# Two measures of a squeezed orbital

A hydrogen atom's 2p electron affects two different experiments. Its diamagnetic energy shift in a magnetic field grows with $\langle r^2\rangle$, the mean square distance from the nucleus. The hyperfine field made by its orbital motion follows $\langle r^{-3}\rangle$. Suppose a weak spherical potential $\lambda r^2$, with $\lambda=10^{-4}$ in atomic units, squeezes the orbital. How are the two changes related?

The curves give the exact first-order response, distributed over distance. Since the horizontal axis is logarithmic and the heights are per unit of $\ln r$, areas as drawn give total changes.

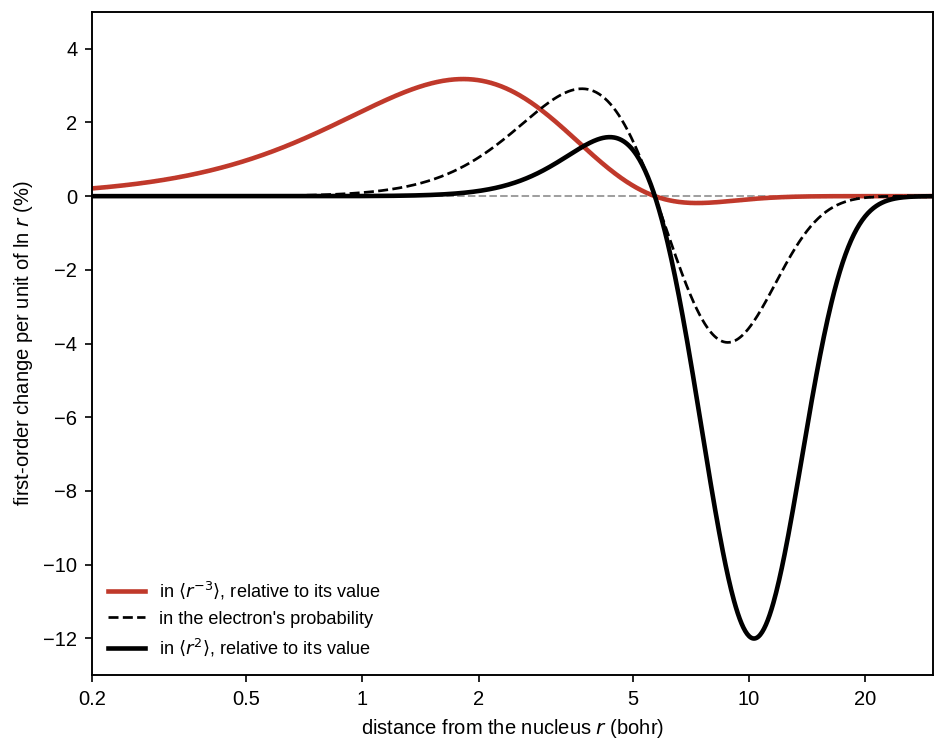

I read the curves at the labelled ticks, to about 0.1. The width $w$ is half the distance in $\ln r$ between a tick's two neighbours; at the end ticks it is half the single interval.

| $r$ (bohr) | $w$ | red, $\langle r^{-3}\rangle$ | dashed, probability | solid black, $\langle r^2\rangle$ |
|---:|---:|---:|---:|---:|
| 0.2 | 0.46 | 0.2 | 0.0 | 0.0 |
| 0.5 | 0.80 | 1.0 | 0.0 | 0.0 |
| 1 | 0.69 | 2.3 | 0.1 | 0.0 |
| 2 | 0.80 | 3.1 | 1.0 | 0.1 |
| 5 | 0.80 | 0.3 | 1.5 | 1.3 |
| 10 | 0.69 | −0.1 | −3.6 | −11.9 |
| 20 | 0.35 | 0.0 | 0.0 | −0.5 |
| **sum of $w\,\times$ height (%)** | | **+5.1** | **−0.4** | **−7.3** |

The dashed column tests the method. Squeezing moves the electron's probability but cannot create or destroy it, so the true sum is zero. The −0.4 shows the size of error to expect from so few readings.

Now compare the other two sums. The black trough is nearly four times as deep as the red hump is high, yet the total changes differ by a factor of only about 1.4. The red hump makes up for its modest height by its breadth in $\ln r$.

Both changes come from one transfer of probability. Find the radius, between the rows for 5 and 10, where all three curves pass through zero. Probability is lost outside it and gained inside. Almost all the red area lies on the gaining side, while the black area lies mostly on the losing side. One experiment registers the arrival, the other the departure.

The sums also test how the orbital shrinks. If every distance contracted by the same small fraction, $\langle r^{-3}\rangle$ would rise by $3/2$ times the percentage by which $\langle r^2\rangle$ falls:

$$\tfrac32\times7.3\%\approx11\%.$$

The red column gives about 5%, a difference far larger than the reading error. The squeeze therefore changes the orbital's shape as well as its size: the outer part responds more strongly than a uniform contraction fitted to the inner part would allow. For this squeeze, a 1% drop in $\langle r^2\rangle$ goes with a rise of about 0.7% in $\langle r^{-3}\rangle$, so a diamagnetic shift can be translated into a hyperfine change, but only with the response of the whole orbital in hand.